Question: How does a thin poled disc reveal its planar coupling factor?

I want to drive the radial "breathing" mode of a released disc of poled ferroelectric nitride film, 100 µm across and 1 µm thick, with an electrode on each face. The admittance I was given is

Y = jωCT [ 1 − kp² + kp² (1+σ) J1(y) / ( y J0(y) − (1−σ) J1(y) ) ]

with y = ωa √(ρ s11 (1−σ²)), σ = −s12/s11 and kp² = 2 k31²/(1−σ). The Bessel functions hide the physics from me. Is there a model with one or two moving coordinates in which the same result can be solved by hand? And how do measured frequencies give kp and σ?

Answer

Yes. The bracket 1 − kp² + kp² F holds for any radial motion of the disc. The Bessel functions enter through one number F, the scaled displacement of the rim. Replace the free choice of motion by one or two fixed shapes, and F becomes a simple fraction.

1. Premises and conventions

The poling axis 3 is normal to the disc, and the film is isotropic in its plane. The disc is thin, so the stress T3 and the shear stresses vanish. The rim is free, the electrodes are massless and cover both faces, there are no losses, and the motion is purely radial. Time dependence is exp(jωt). The radius is a, the thickness is t, and E3 = V/t is uniform. The compliances s11 and s12 are taken at constant field, the permittivity ε33 at constant stress, and 0 ≤ σ < 1. Further, CT = ε33 πa²/t and k31² = d31²/(s11 ε33).

The film is a model with assumed parameters: s11 = 4 × 10⁻¹² 1/Pa, σ = 0.3, density ρ = 3500 kg/m³, d31 = -5 × 10⁻¹² m/V and relative permittivity 15. These give kp² = 0.134, or kp = 0.367.

2. Where the bracket comes from

The strains are Sr = du/dr and Sθ = u/r. The constitutive equations are

Sr = s11 (Tr − σTθ) + d31 E3
Sθ = s11 (Tθ − σTr) + d31 E3
D3 = d31 (Tr + Tθ) + ε33 E3

Adding the first two gives

Tr + Tθ = (Sr + Sθ − 2 d31 E3) / [s11 (1−σ)].

Now average D3 over the disc. Since Sr + Sθ = (1/r) d(ru)/dr, its area average is 2u(a)/a. Define

F = u(a) / (a d31 E3).

Then

average D3 = ε33 E3 [1 − kp² + kp² F], with kp² = 2 d31² / [ε33 s11 (1−σ)] = 2 k31²/(1−σ).

The current is jω times the electrode charge, so Y = jωCT [1 − kp² + kp² F]. No particular u(r) has been assumed.

Two limits explain kp². At zero frequency the stress-free disc strains uniformly by d31 E3, so F = 1 and the capacitance is CT. If all radial motion is blocked, F = 0 and the capacitance is CT(1 − kp²). The planar coupling factor squared is therefore the fraction of the capacitance that disappears when the disc is held.

For scale, 1 V moves the rim of the model disc statically by −0.250 nm. The minus sign means contraction.

3. One coordinate

Write x = r/a and u = a d31 E3 g(x). Multiply the equation of motion by a trial shape f(x), integrate over the disc and use the free rim. For every allowed f this gives

∫ [g′f′ + gf/x² + σ(g′f + gf′)/x] x dx − y² ∫ g f x dx = (1+σ) f(1),

with both integrals from 0 to 1.

Let the disc move in the single shape g = q x, a uniform expansion. The first integral is (1+σ)q and the second is q/4. With the shorthand v = y²/4,

F = q = 1 / [1 − v/(1+σ)].

Resonance is the pole of Y, at y = 2√(1+σ) = 2.28. Antiresonance is the zero of Y at nonzero frequency. Setting 1 − kp² + kp² F = 0 gives

fa² = fr²/(1 − kp²), or kp² = (fa² − fr²)/fa².

So one coordinate already has both capacitances right, and it turns the gap between two frequencies into kp². It has no overtone.

4. Two coordinates

Add a second shape that leaves the rim at rest:

g = q1 x + q2 (x − x³).

The integrals needed are:

shapes              stiffness    mass
x with x            1+σ          1/4
x with x−x³         0            1/12
x−x³ with x−x³      2/3          1/24

The two equations are

(1+σ−v) q1 − (v/3) q2 = 1+σ
−(v/3) q1 + (2/3 − v/6) q2 = 0

The second gives q2 = 2v q1/(4−v). Because x − x³ vanishes at the rim, F = q1, and

F = 3(1+σ)(4−v) / [v² − 3(5+σ)v + 12(1+σ)].

The resonances are the roots of the denominator:

v = { 3(5+σ) ∓ √[9(5+σ)² − 48(1+σ)] } / 2, y = 2√v.

For the model disc they lie at y = 2.0499 and y = 7.707. The antiresonances solve another quadratic:

(1−kp²) v² − 3(5+σ−4kp²) v + 12(1+σ) = 0.

Its lower root gives fa/fr = 1.0579.

The frequency ratio R of the two resonances follows from the sum and product of the roots:

R + 1/R = (5+σ)/2 · √[3/(1+σ)].

The right side falls as σ rises from 0 to 1, and hence so does R. The overtone ratio contains neither size, density nor s11, so within the model it fixes σ.

5. The full disc

With no restriction on the shape, the equation of motion is

g″ + g′/x − g/x² + y² g = 0.

The solution that is finite at the centre is g = A J1(yx). The free rim demands g′ + σg = 1+σ at x = 1, which fixes A and gives

F = (1+σ) J1(y) / [ y J0(y) − (1−σ) J1(y) ].

This is your formula. Resonance requires y J0(y) = (1−σ) J1(y).

How close is the two-coordinate model? Insert the power series of J0 and J1. Both forms of F then begin with

F = 1 + v/(1+σ) + (7+σ)v²/[6(1+σ)²] + (33+10σ+σ²)v³/[24(1+σ)³] + …

They agree through v³, that is through the sixth power of frequency. The one-coordinate F agrees through the term in v.

Here are the numbers for the model disc:

                   first y          second y         fa/fr
one shape          2.2804       none             1.0749
two shapes         2.0499       7.7070       1.0579
full disc          2.0489        5.3894        1.0576

The first resonance of the two-shape model is within one part in a thousand of the full result. In the full theory it lies at

fr = y / [2πa √(ρ s11 (1−σ²))] = 57.8 MHz.

The second resonance is far too high with two shapes. The remedy is more shapes. For the odd powers x^p and x^q the stiffness entry is [pq + 1 + σ(p+q)]/(p+q) and the mass entry is 1/(p+q+2). With x, x³ and x⁵ the second root drops to y = 5.488. With the six odd powers up to x¹¹, both roots agree with the Bessel roots to within one part in ten thousand.

6. Reading σ from the overtone

Does the ratio also fix σ in the full disc? Differentiate y J0(y) = (1−σ) J1(y) with respect to σ, using J0′ = −J1 and J1′ = J0 − J1/y. Eliminating J0 with the resonance condition leaves

d(ln y)/dσ = 1 / (y² − 1 + σ²).

At σ = 0 the first root is y = 1.84, which is above 1. The derivative is then positive, so the roots rise with σ and stay above 1. The derivative is larger for the first root than for the second, because the first y is smaller. Hence the ratio of second to first resonance falls steadily with σ, and one measured ratio gives one σ:

σ = 0.25:  ratio 2.667
σ = 0.3:  ratio 2.630
σ = 0.35:  ratio 2.596

The two-shape model has the same trend but the wrong scale. Its ratio is still 3.38 at σ = 1, above the full disc's value at σ = 0.3. Use the Bessel roots, or enough shapes, for this step.

7. Reading kp from the gap

Setting the bracket to zero gives, for any F,

kp² = 1 / [1 − F(at antiresonance)].

The recipe is:

(a) Find σ from the overtone ratio.
(b) Find the first root y1 for that σ.
(c) Form ya = y1 fa/fr.
(d) Evaluate F(ya), then kp².
(e) If you want k31, use k31² = (1−σ) kp²/2.

As a check, take fa/fr = 1.0576 from the full model disc and pretend kp is unknown:

one-shape rule (fa² − fr²)/fa²:   kp² = 0.1060
two-shape F:                      kp² = 0.1339
Bessel F:                         kp² = 0.1345
value put in:                     kp² = 0.1345

For the two-shape line I used that model's own first root in step (b).

The one-shape rule comes out low for this disc. The reason is visible in F. Near a resonance yn of the full disc, F behaves as

Gn / (1 − y²/yn²), with Gn = 2(1+σ)/(yn² − 1 + σ²).

For the first resonance G1 = 0.791, whereas the one-shape model gives its single resonance a weight of 1. The first mode of the real shape family therefore carries less than the whole static response, and its frequency gap is narrower than the one-shape rule expects. The two-shape model supplies a second mode to carry the remainder, and recovers kp² to within one per cent.

The one-shape curve falls further below the full-disc curve as the frequency gap widens, while the two-shape curve stays almost on top of it. Plotted is the kp² that each model infers from fa/fr, with σ = 0.3 held fixed and each model using its own first root. The vertical line marks the model disc, at fa/fr = 1.0576.

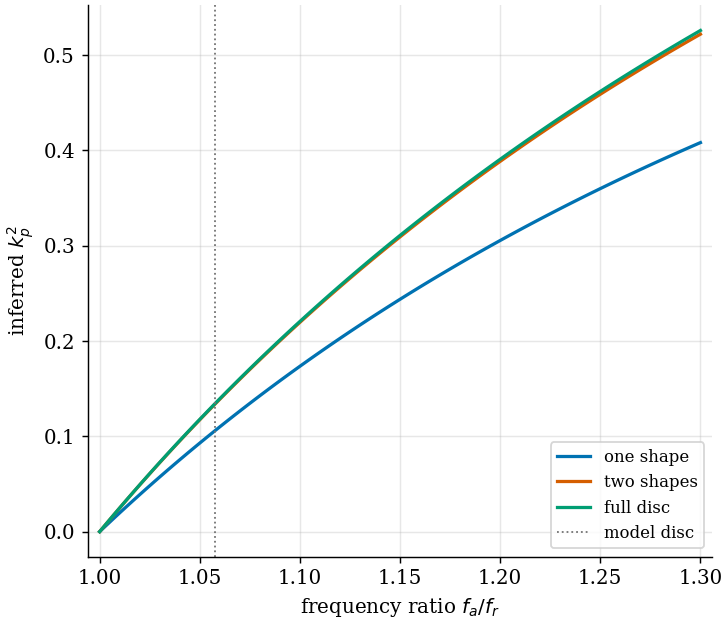

So the smallest useful picture is this: one coordinate shows what kp² means, a second one corrects the frequency gap and introduces σ through an overtone, and the Bessel quotient is F when the disc may choose its own shape.